\section*{Where does the $\pi$ in the drift speed of charge-exchanging ions come from?}

I am modelling Ar$^+$ ions in an argon process plasma at 20~mTorr, in a presheath field of 2~V/cm. The ions lose their momentum by resonant charge exchange, with a mean free path $\lambda_i$ that I take to be constant. My estimate of the drift speed goes like this. An ion starts from rest and travels a distance $\lambda_i$, so it reaches the speed $\sqrt{2eE\lambda_i/M}$. Under constant acceleration its average speed is half of that, which gives $\sqrt{eE\lambda_i/(2M)}$.

The formula I was given is instead
\begin{equation*}
u=\sqrt{\frac{2eE\lambda_i}{\pi M}},
\end{equation*}
together with the statement that the velocities follow a half-Gaussian. The scaling is the same as mine, but the prefactor is not. Which average produces the $\pi$? And why does the distribution peak at zero velocity, when every ion spends its whole flight speeding up? I would like to see the full derivation and the number for my conditions.

\section*{Answer}

The $\pi$ comes from the spread of the free-flight lengths. Your estimate gives every flight the length $\lambda_i$, whereas a constant mean free path means exponentially distributed lengths. The derivation below finds the velocity distribution first, then its mean, and then obtains the same mean from the flights themselves.

\subsection*{Premises}

\begin{enumerate}
\item The field $E>0$ is uniform and constant and points along $+x$. An ion has charge $+e$ and mass $M$, so between collisions its acceleration is $a=eE/M$.
\item The neutrals are at rest. This is the high-field premise: the thermal energy $k_BT$ of the gas is set to zero against $eE\lambda_i$.
\item Every collision is a resonant charge exchange. The moving ion becomes a moving neutral, and the neutral it meets becomes an ion at rest at the same position.
\item The probability of a collision on a short path $ds$ is $ds/\lambda_i$, with $\lambda_i$ independent of speed. For a neutral density $n_g$ and a constant cross section $\sigma$, $\lambda_i=1/(n_g\sigma)$.
\item The ion population is steady and uniform in space, without ionization or wall loss. Charge exchange replaces one ion by another, so it conserves the number of ions.
\end{enumerate}

All motion is then along $x$, and one velocity component $v$ suffices. Let $f(v)\,dv$ be the fraction of ions with velocity between $v$ and $v+dv$, so that $\int f\,dv=1$.

\subsection*{Step 1: the balance in velocity space}

The field carries ions along the velocity axis at the rate $a$. Per ion in the population, the flow past the point $v$ is therefore $a f(v)$. An ion with velocity $v$ covers the path $|v|\,dt$ in the time $dt$, so its collision frequency is $|v|/\lambda_i$.

Take a narrow velocity interval that does not contain $v=0$. Ions enter at its lower end and leave at its upper end, and some are removed by collisions. No ion is born inside it, because all births occur at $v=0$. In the steady state the gains and losses cancel:
\begin{equation}
a f(v)-a f(v+dv)-\frac{|v|}{\lambda_i}f(v)\,dv=0 .
\end{equation}
Dividing by $dv$ and letting $dv\to0$ gives
\begin{equation}
a\frac{df}{dv}=-\frac{|v|}{\lambda_i}\,f ,\qquad v\neq0 .
\label{eq:balance}
\end{equation}

\subsection*{Step 2: the half-Gaussian}

For $v<0$ we have $|v|=-v$, and the solution of \eqref{eq:balance} is $f=C\exp[+v^2/(2a\lambda_i)]$. It grows without bound as $v\to-\infty$ and cannot be normalized unless $C=0$. Hence there are no ions with negative velocity.

For $v>0$, separating the variables gives
\begin{equation}
\frac{df}{f}=-\frac{v\,dv}{a\lambda_i}
\quad\Longrightarrow\quad
f(v)=f_0\,\exp\!\left(-\frac{v^2}{2a\lambda_i}\right),
\label{eq:shape}
\end{equation}
where $f_0$ is the limit of $f$ as $v\to0$ from above. The constant follows from the Gaussian integral $\int_0^\infty e^{-v^2/(2b)}\,dv=\sqrt{\pi b/2}$ with $b=a\lambda_i$:
\begin{equation}
1=f_0\sqrt{\frac{\pi a\lambda_i}{2}}
\quad\Longrightarrow\quad
f_0=\sqrt{\frac{2}{\pi a\lambda_i}} .
\label{eq:norm}
\end{equation}
With $a=eE/M$ the distribution is
\begin{equation}
f(v)=\sqrt{\frac{2M}{\pi eE\lambda_i}}\;
\exp\!\left(-\frac{Mv^2}{2eE\lambda_i}\right)\quad(v>0),
\qquad f(v)=0\quad(v<0).
\label{eq:half}
\end{equation}

This answers your question about the peak. Constant acceleration makes a surviving ion spend equal times in equal velocity intervals. Every flight passes through the low velocities, but fewer flights last long enough to reach the high ones. The speeding up by itself would give a flat distribution, and the collisions make it fall with $v$.

\subsection*{Step 3: the drift speed}

The drift speed is the mean of $v$ over all ions present at one instant. Since
\begin{equation}
\int_0^\infty v\,e^{-v^2/(2a\lambda_i)}\,dv
=\left[-a\lambda_i\,e^{-v^2/(2a\lambda_i)}\right]_0^\infty
=a\lambda_i ,
\end{equation}
we obtain
\begin{equation}
u=\int_0^\infty v f(v)\,dv=f_0\,a\lambda_i
=\sqrt{\frac{2a\lambda_i}{\pi}}
=\sqrt{\frac{2eE\lambda_i}{\pi M}} .
\label{eq:drift}
\end{equation}

The births at $v=0$ have to match the collisions. Ions leave $v=0$ at the rate $af_0$ per ion present, while the collision rate per ion is the mean of $v/\lambda_i$, that is $u/\lambda_i$. Equation \eqref{eq:drift} says $u=f_0a\lambda_i$, so the two rates are equal and the population is indeed steady.

\subsection*{Step 4: the same result from single flights}

Now follow one positive charge as it is handed from atom to atom. Let $P(s)$ be the probability that a flight survives to the length $s$. Premise 4 gives $dP/ds=-P/\lambda_i$ with $P(0)=1$, so $P=e^{-s/\lambda_i}$. The flight lengths have the probability density $e^{-s/\lambda_i}/\lambda_i$ and the mean $\lambda_i$.

A flight of length $s=at^2/2$ lasts $t=\sqrt{2s/a}$. With the substitution $s=\lambda_i y$ the mean duration is
\begin{equation}
\tau=\int_0^\infty\sqrt{\frac{2s}{a}}\;\frac{e^{-s/\lambda_i}}{\lambda_i}\,ds
=\sqrt{\frac{2\lambda_i}{a}}\int_0^\infty y^{1/2}e^{-y}\,dy
=\sqrt{\frac{2\lambda_i}{a}}\;\frac{\sqrt\pi}{2}
=\sqrt{\frac{\pi\lambda_i}{2a}} ,
\label{eq:tau}
\end{equation}
where the last integral is $\Gamma(3/2)=\sqrt\pi/2$.

Each flight starts afresh from rest, so the flights are independent and identically distributed, with finite mean length and finite mean duration. By the law of large numbers, the total distance divided by the total time tends to
\begin{equation}
\frac{\lambda_i}{\tau}=\lambda_i\sqrt{\frac{2a}{\pi\lambda_i}}
=\sqrt{\frac{2a\lambda_i}{\pi}} ,
\end{equation}
which is \eqref{eq:drift} again.

\subsection*{Step 5: what your estimate averages}

If every flight had the length $\lambda_i$, each would last $\sqrt{2\lambda_i/a}$, and the drift speed would be your $\sqrt{a\lambda_i/2}$. The square root is a concave function, so the mean of $\sqrt{s}$ over a spread of lengths is smaller than the square root of the mean length. Random flights therefore take less time on average than your equal flights, for the same mean distance. Your value is too low by the factor
\begin{equation}
\frac{\sqrt{a\lambda_i/2}}{\sqrt{2a\lambda_i/\pi}}=\frac{\sqrt\pi}{2},
\end{equation}
which is 0.886.

Spreading the lengths and then averaging the mean speeds of the flights does not repair this. A flight of length $s$ has the mean speed $\sqrt{as/2}$, and giving each flight the same weight yields
\begin{equation}
\int_0^\infty\sqrt{\frac{as}{2}}\;\frac{e^{-s/\lambda_i}}{\lambda_i}\,ds
=\sqrt{\frac{\pi a\lambda_i}{8}}=\frac{\pi}{4}\,u .
\end{equation}
A snapshot of the population finds an ion in a long-lasting flight more often than in a short one. The drift speed must weight each flight by its duration, and the ratio $\lambda_i/\tau$ does exactly that.

\subsection*{Step 6: consequences for mobility and ion energy}

\textbf{Mobility.} Squaring \eqref{eq:drift} and dividing by $u$ gives
\begin{equation}
u=\mu E,\qquad \mu=\frac{2e\lambda_i}{\pi M u} .
\end{equation}
The mobility thus depends on the drift speed itself, and $u$ grows as $\sqrt E$. With $n_g=p/(k_BT)$ for an ideal gas at fixed temperature, $\lambda_i\propto1/p$ and $u\propto\sqrt{E/p}$.

The square root stems from premise 4. If the collision frequency had a constant value $\nu$ instead, \eqref{eq:balance} would become $a\,df/dv=-\nu f$ for $v>0$. Its normalized solution is $f=(\nu/a)e^{-\nu v/a}$, with the mean $a/\nu$, which is linear in $E$.

\textbf{Energy of the ions present.} Integration by parts with \eqref{eq:half} gives $\langle v^2\rangle=a\lambda_i$, so the mean kinetic energy is
\begin{equation}
\left\langle\tfrac12Mv^2\right\rangle=\tfrac12\,eE\lambda_i .
\end{equation}
The drift alone accounts for $\tfrac12Mu^2=eE\lambda_i/\pi$, a fraction $2/\pi$ of this mean. The rest belongs to the spread of velocities about $u$.

\textbf{Energy of the ions crossing a plane.} Fast ions cross a plane perpendicular to $E$ more often than slow ones, in proportion to $v$. The velocity distribution of the crossing ions is therefore
\begin{equation}
g(v)=\frac{v f(v)}{u}=\frac{v}{a\lambda_i}\,
\exp\!\left(-\frac{v^2}{2a\lambda_i}\right).
\end{equation}
With $\varepsilon=\tfrac12Mv^2$ and $d\varepsilon=Mv\,dv$ this becomes an exponential energy distribution,
\begin{equation}
G(\varepsilon)=\frac{1}{eE\lambda_i}\,
\exp\!\left(-\frac{\varepsilon}{eE\lambda_i}\right),
\end{equation}
whose mean is $eE\lambda_i$, twice the mean energy of the ions present. Collisions select ions with the same weight $v$, so $eE\lambda_i$ is also the mean energy lost per collision. The energy budget closes: the loss rate per ion, $(u/\lambda_i)\,eE\lambda_i=eEu$, equals the power that the field supplies.

\subsection*{Your conditions}

The pressure, the field and the ion mass $M=$ 39.95~amu are given. I assume a gas temperature of 300~K and a constant charge-exchange cross section of 0.5~nm$^2$, so the numbers below are those of this model. The ideal-gas density is
\begin{equation*}
n_g=\frac{p}{k_BT},
\end{equation*}
or 6.44 × 10¹⁴~cm$^{-3}$, and $\lambda_i=1/(n_g\sigma)$ is 3.11~mm. The energy scale $eE\lambda_i$ is 0.621~eV. The ratio $k_BT/(eE\lambda_i)$, which premise 2 sets to zero, is 0.042.

Equation \eqref{eq:tau} gives a mean flight time of 3.18~$\mu$s, and \eqref{eq:drift} gives the drift speed
\begin{equation*}
u=\sqrt{\frac{2eE\lambda_i}{\pi M}},
\end{equation*}
which is 977~m/s. Your estimate with equal flights would give 866~m/s. The ions present have a mean energy of 0.311~eV, and those crossing a plane perpendicular to the field have 0.621~eV.

The probability density of the ion velocity is plotted for the ions present, $f(v)$, and for those crossing a plane perpendicular to the field, $g(v)$, at 20~mTorr, 2~V/cm and 300~K with $\sigma=$ 0.5~nm$^2$. The ions present are most densely distributed at $v=0$, although their mean velocity is $u$. The weight $v$ removes this peak from the crossing ions, whose density starts at zero and is largest at 1230~m/s.

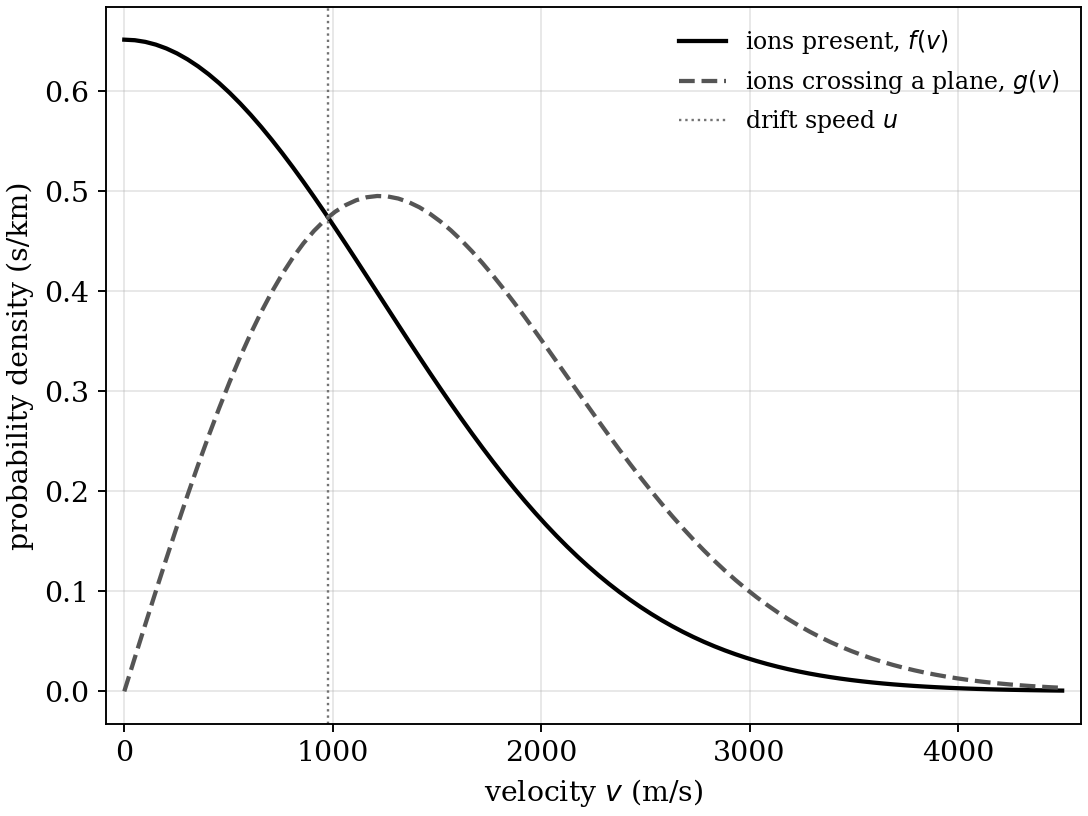

